## Appendix. Supersymmetric WKB levels of a Morse model of Na₂

### Problem

Model the vibration of non-rotating Na₂ by

$$H=-\frac{\hbar^2}{2\mu}\frac{d^2}{dx^2}+D\left(1-e^{-ax}\right)^2,$$

with the displacement $x$ from equilibrium ranging over the whole real line. Each atom has mass $m$ = 22.99 amu, and $\mu=m/2$. Assume the model parameters $D$ = 0.75 eV and $a$ = 0.8 Å⁻¹.

Find the bound levels by the supersymmetric WKB (SWKB) rule, prove that they are the eigenvalues of $H$, and evaluate them for $n$ = 0, 1, 10, 40 and the highest level.

### Solution

**Factorisation.** With $Q=(\hbar/\sqrt{2\mu})\,d/dx+W(x)$, the partners $H_-=Q^\dagger Q$ and $H_+=QQ^\dagger$ have potentials $V_\pm=W^2\pm\hbar W'/\sqrt{2\mu}$. Choose

$$W=A-\sqrt D\,e^{-ax},\qquad b=\frac{\hbar a}{\sqrt{2\mu}},$$

where $W$, $A$ and $b$ have dimension (energy)$^{1/2}$. Then

$$V_\pm=A^2-2\left(A\mp\frac{b}{2}\right)\sqrt D\,e^{-ax}+De^{-2ax}.\tag{1}$$

Setting $A=\sqrt D-b/2$ gives $H=H_-+\varepsilon_0$ with $\varepsilon_0=D-A^2$. The solution of $Q\psi_0=0$,

$$\psi_0\propto\exp\left[-\left(Aax+\sqrt D\,e^{-ax}\right)/b\right],$$

is normalisable for $A>0$: supersymmetry is unbroken, and $H_-$ has ground energy $E_0=0$.

**Quantisation rule.** Expand the WKB condition $\int\sqrt{2\mu(E-V_-)}\,dx=(n+\tfrac12)\pi\hbar$ to first order in the explicit $\hbar$, holding $W$ fixed:

$$I(E)+\frac{\hbar}{2}\left[\arcsin\frac{W}{\sqrt E}\right]_{x_1}^{x_2}=\left(n+\tfrac12\right)\pi\hbar,$$

$$I(E)=\int_{x_1}^{x_2}\sqrt{2\mu(E-W^2)}\,dx,\tag{2}$$

where $x_1<x_2$ solve $W^2=E$. For $0<E<A^2$,

$$x_1=\frac1a\ln\frac{\sqrt D}{A+\sqrt E},\qquad x_2=\frac1a\ln\frac{\sqrt D}{A-\sqrt E},$$

and $W$ rises from $-\sqrt E$ to $+\sqrt E$. The arcsine term is therefore $\pi\hbar/2$, leaving the SWKB rule

$$I(E_n)=n\pi\hbar.\tag{3}$$

For $n=0$ it holds with $E_0=0$, where the roots merge.

**The integral.** Use $dx=dW/[a(A-W)]$ and $W=\sqrt E\cos\theta$:

$$I=\frac\hbar b\int_0^\pi\left[A+\sqrt E\cos\theta-\frac{A^2-E}{A-\sqrt E\cos\theta}\right]d\theta=\frac{\pi\hbar}{b}\left(A-\sqrt{A^2-E}\right).$$

Rule (3) gives

$$E_n=A^2-(A-nb)^2,\qquad 0\le n<A/b.\tag{4}$$

**Proof of exactness.** Equation (1) shows translational shape invariance at fixed $D$:

$$V_+(x;A)=V_-(x;A-b)+A^2-(A-b)^2.$$

The operators $Q$ and $Q^\dagger$ map the positive-energy bound states of the partners onto each other. Each passage from $H_-$ to $H_+$ thus removes the ground level and lowers the parameter by $b$. After $n$ passages the energy shifts add to $A^2-(A-nb)^2$, which is an eigenvalue if $A-nb>0$. For a non-positive parameter, $\psi_0$ is not normalisable and $V_+$ lies everywhere above its continuum threshold, so neither partner binds. Hence (4) is the complete, exact bound spectrum of $H_-$, and the levels of $H$ are

$$\varepsilon_n=\varepsilon_0+E_n=2b\sqrt D\left(n+\tfrac12\right)-b^2\left(n+\tfrac12\right)^2.$$

**Numbers.** The reduced mass is $\mu$ = 1.909 × 10⁻²⁶ kg, so that

- $b^2=\hbar^2a^2/2\mu$ = 0.1164 meV,
- $2b\sqrt D$ = 18.68 meV,
- $A/b=\sqrt{D/b^2}-\tfrac12$ = 79.78.

The model has 80 bound levels. The last column below is obtained by numerical quadrature of (2) at the energies (4).

| $n$ | $E_n$ (meV) | $\varepsilon_n$ (meV) | $x_1$ (Å) | $x_2$ (Å) | $I/\pi\hbar$ |
|---|---|---|---|---|---|
| 0 | 0 | 9.31 | 0.00781 | 0.00781 | 0 |
| 1 | 18.45 | 27.76 | −0.175 | 0.223 | 1.0000 |
| 10 | 174.04 | 183.36 | −0.486 | 0.837 | 10.0000 |
| 40 | 556.53 | 565.84 | −0.772 | 2.53 | 40.0000 |
| 79 | 740.62 | 749.93 | −0.859 | 12.4 | 79.0000 |

The highest level lies $D-\varepsilon_n=(A-nb)^2$ = 0.071 meV below the model's dissociation limit.

The spectrum $\varepsilon_n=\varepsilon_0+E_n$ that follows from (4) is plotted as a continuous curve in $n$ for $D$ = 0.75 eV and $a$ = 0.8 Å⁻¹, with the tabulated levels as points. The lowest levels lie close to the harmonic term $2b\sqrt D\,(n+\tfrac12)$, which alone would give a constant spacing of 18.68 meV. The term $-b^2(n+\tfrac12)^2$ makes the spacing shrink linearly with $n$, so the curve flattens and ends just below $D$ at $n$ = 79.

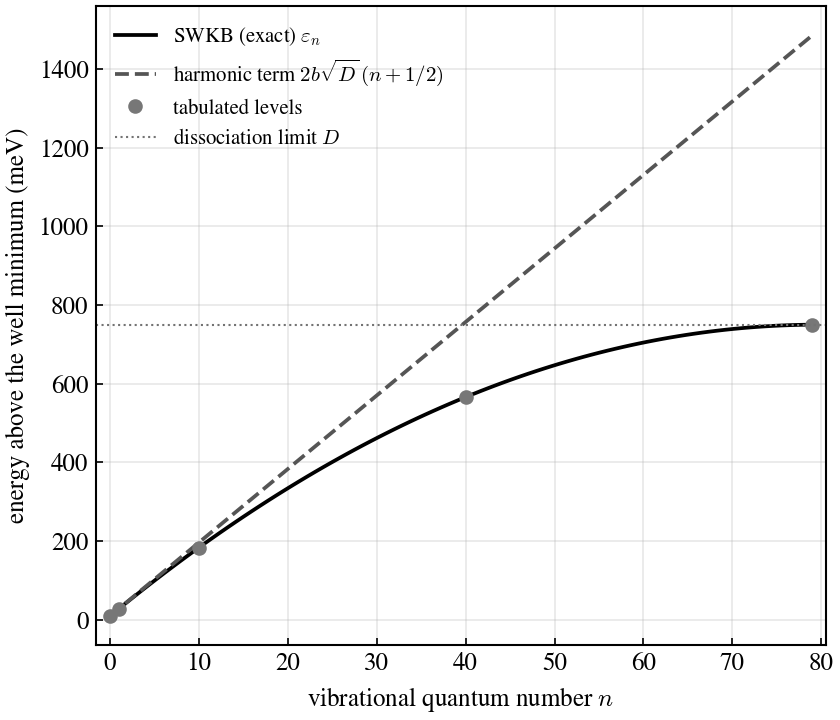

